Temperature coefficient of a MOSFET current: five parameters from two bias points

1. Model and conventions

The device is an n-channel silicon MOSFET used as a temperature sensor: saturated, source tied to bulk, V_GS = V_G held fixed.

- e is the elementary charge, U = k_B T/e.
- I_D = I_S(T) i(v), with v = (V_G − V_T)/(nU).
- I_S = 2nμC(W/L)U², where C is the oxide capacitance per area. The inversion coefficient is i = I_D/I_S.
- q is the normalized source charge: v = 2q + ln q, i = q² + q.
- n is constant, μ ∝ T^(−k), and V_T falls linearly: dV_T/dT = −κ.
- g = g_m/I_D = ∂ln I_D/∂V_G, and s = ∂ln I_D/∂T at fixed V_G.
- Weak inversion means i < 1/10, moderate inversion 1/10 to 10, strong inversion i > 10.

2. Data

The readings are made for this exercise and rounded as data are. All are taken at T = 300 K.

Bias 1 (sensor):
V₁ = 0.300 V, I₁ = 5.70 nA, g₁ = 29.4 V⁻¹, s₁ = 4.29 %/K

Bias 2 (auxiliary):
V₂ = 0.600 V, I₂ = 2.78 µA, g₂ = 10.2 V⁻¹, s₂ = 0.58 %/K

Standard uncertainties, taken as independent: 0.5 % for each g, 0.5 % for each current, 0.01 %/K for each s. T and the gate voltages are taken as exact.

Problem: find n, I_S, V_T, k and κ with their uncertainties. Then find the inversion coefficient of zero temperature coefficient (ZTC).

3. Forward relations

Slope of the current. From di/dq = 2q + 1 and dv/dq = (2q + 1)/q follows di/dv = q. Hence

d ln i/dv = 1/(1 + q) ≡ G, g = G/(nU).

Temperature coefficient. I_S ∝ T^(2−k) contributes (2 − k)/T. At fixed V_G,

dv/dT = κ/(nU) − v/T.

Multiply by G and add:

s = (2 − k)/T + g[κ − (V_G − V_T)/T].

With λ = κT/(nU) = eκ/(n k_B), which does not depend on T, this reads

Ts = (2 − k) + G(λ − v). (A)

Weak-inversion limit. For q → 0, G → 1. The activation energy E = −d ln I_D/d(1/k_B T) = k_B T² s becomes

E → (2 − k)k_B T + e(V_T + κT − V_G)/n.

The sum V_T + κT is constant, because V_T is linear in T.

4. Inversion, step one: charges, n, I_S, V_T

Form two ratios in which n and I_S cancel:

γ = g₁/g₂ = (1 + q₂)/(1 + q₁)
r = I₂/I₁ = q₂(1 + q₂)/[q₁(1 + q₁)] = γq₂/q₁

Insert q₂ = r q₁/γ into the first ratio and solve:

q₁ = γ(γ − 1)/(r − γ²), q₂ = r(γ − 1)/(r − γ²).

For q₂ > q₁ one has q₂/q₁ > γ > 1, so r > γ² and both charges are positive.

Values: γ = 2.882, r = 487.7, q₁ = 0.01132, q₂ = 1.915.
Inversion coefficients: i₁ = 0.0114 (weak), i₂ = 5.58 (moderate).

Then
n = 1/[g₁U(1 + q₁)] = 1.301
I_S = I₁/[q₁(1 + q₁)] = 498 nA
V_T = V₁ − nUv₁ = 450.0 mV

Check on the model. V₂ has not been used so far. The model gives V₂ − V₁ = nU(v₂ − v₁) = 300.6 mV; the set value is 300.0 mV. The mismatch of 0.63 mV is below its propagated standard uncertainty of 1.1 mV (section 6).

5. Inversion, step two: k and κ

Move the known part of (A) to the left:

y ≡ Ts + Gv = (2 − k) + λG.

In the plane (G, y) the two biases fix a straight line with slope λ and intercept 2 − k:

λ = (y₁ − y₂)/(G₁ − G₂)
k = 2 − (G₁y₂ − G₂y₁)/(G₁ − G₂)

Values: (G₁, y₁) = (0.9888, 8.461) and (G₂, y₂) = (0.3431, 3.277).

λ = 8.03
k = 1.48
κ = λn k_B/e = 0.900 mV/K

6. How data errors carry through

All steps are first order in the errors. Write η = δln g₁ − δln g₂ and ρ = δln I₂ − δln I₁.

Charges. Differentiating the logarithms of q₁ and q₂ gives

δln q₁ = a η − c ρ
δln q₂ = (a − 1) η − (c − 1) ρ
a = 1 + γ/(γ − 1) + 2γ²/(r − γ²), c = r/(r − γ²)

Here a = 2.57 and c = 1.02.

Step-one parameters. Their definitions give

δln n = −δln g₁ − q₁G₁ δln q₁
δln I_S = δln I₁ − (1 + 2q₁)G₁ δln q₁
δV_T = −nU[v₁ δln n + (1 + 2q₁) δln q₁]
δ(V₂ − V₁) = nU[(v₂ − v₁) δln n + (1 + 2q₂) δln q₂ − (1 + 2q₁) δln q₁]

Step-two parameters. Vary (A) at each bias, using dv/d ln q = 1 + 2q and dG/d ln q = −qG²:

ε_j ≡ Tδs_j + P_j δln q_j = −δk + G_j δλ
P_j = (1 + 2q_j)G_j + (λ − v_j)q_jG_j²

Solve the pair:

δλ = (ε₁ − ε₂)/(G₁ − G₂)
δk = (G₂ε₁ − G₁ε₂)/(G₁ − G₂)
δln κ = δλ/λ + δln n

The same reading enters several terms. So first collect the coefficient of each of the six readings, multiply it by that reading's standard uncertainty, and then add the squares.

The reading s₂ enters k with the factor −TG₁/(G₁ − G₂). It supplies 64 % of the variance of k, more than the other five readings together.

7. ZTC condition

Set s = 0 in (A), multiply by 1 + q and insert v = 2q + ln q:

kq + ln q = λ + 2 − k.

For k > 0 the left side rises from −∞ to +∞, so there is one root q_Z. With W the principal Lambert function,

q_Z = W(k e^(λ+2−k))/k, i_Z = q_Z² + q_Z.

Since Ts(1 + q) = λ + 2 − k − kq − ln q, the current rises with T for i < i_Z and falls for i > i_Z.

Error of the root:

δq_Z = [δλ − (1 + q_Z)δk]/(k + 1/q_Z), δi_Z = (1 + 2q_Z)δq_Z.

Result: i_Z = 27.2 ± 1.7, in strong inversion. It is an extrapolation of the model beyond bias 2.

At what inversion does the current stop rising with temperature? The plot shows s from (A) against i at T = 300 K, with k = 1.48 and λ = 8.03 held fixed, together with the two biases that determine these parameters. The coefficient falls steadily from weak inversion, is still positive at bias 2, and crosses zero at i_Z with a shallow slope.

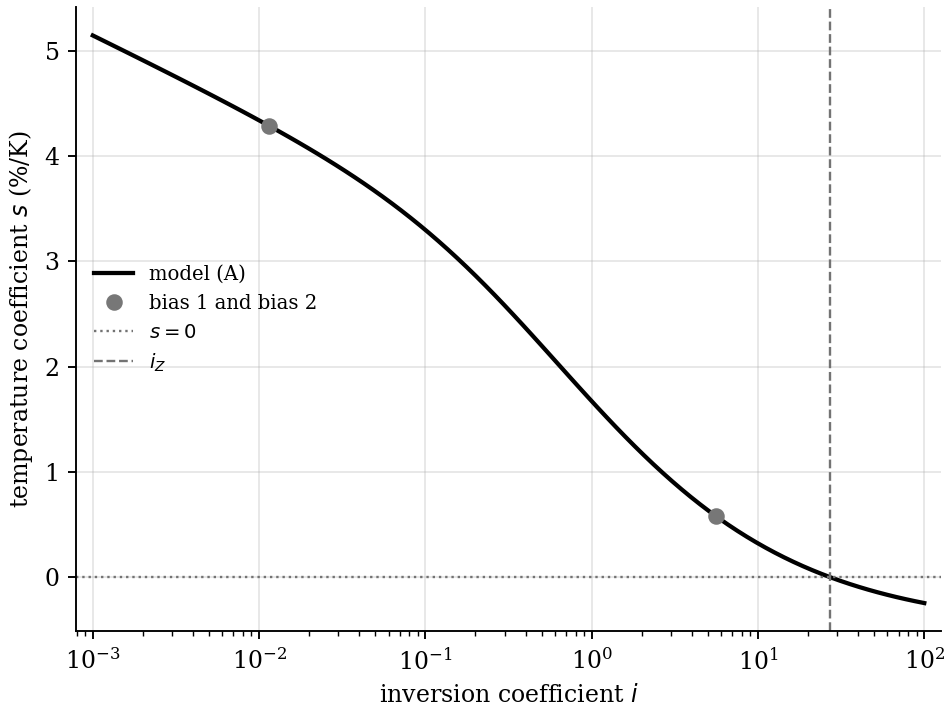

T does not appear in the condition, so i_Z is the same at every temperature for which n, k and κ are constant. The gate voltage that sets it is

V_Z = V_T + κT + nU(2 − k)(1 + q_Z).

It shifts by n(k_B/e)(2 − k)(1 + q_Z) = 0.34 mV/K. With k ≠ 2, a fixed gate voltage therefore meets the ZTC condition at one temperature at most.

8. Answer

Standard uncertainties follow the ± sign.

n = 1.301 ± 0.007
I_S(300 K) = 498 ± 9.5 nA
V_T(300 K) = 450.0 ± 1.3 mV
k = 1.48 ± 0.06
κ = 0.900 ± 0.009 mV/K
i_Z = 27.2 ± 1.7

At the sensor bias the local activation energy is E = k_B T² s₁ = 0.333 eV.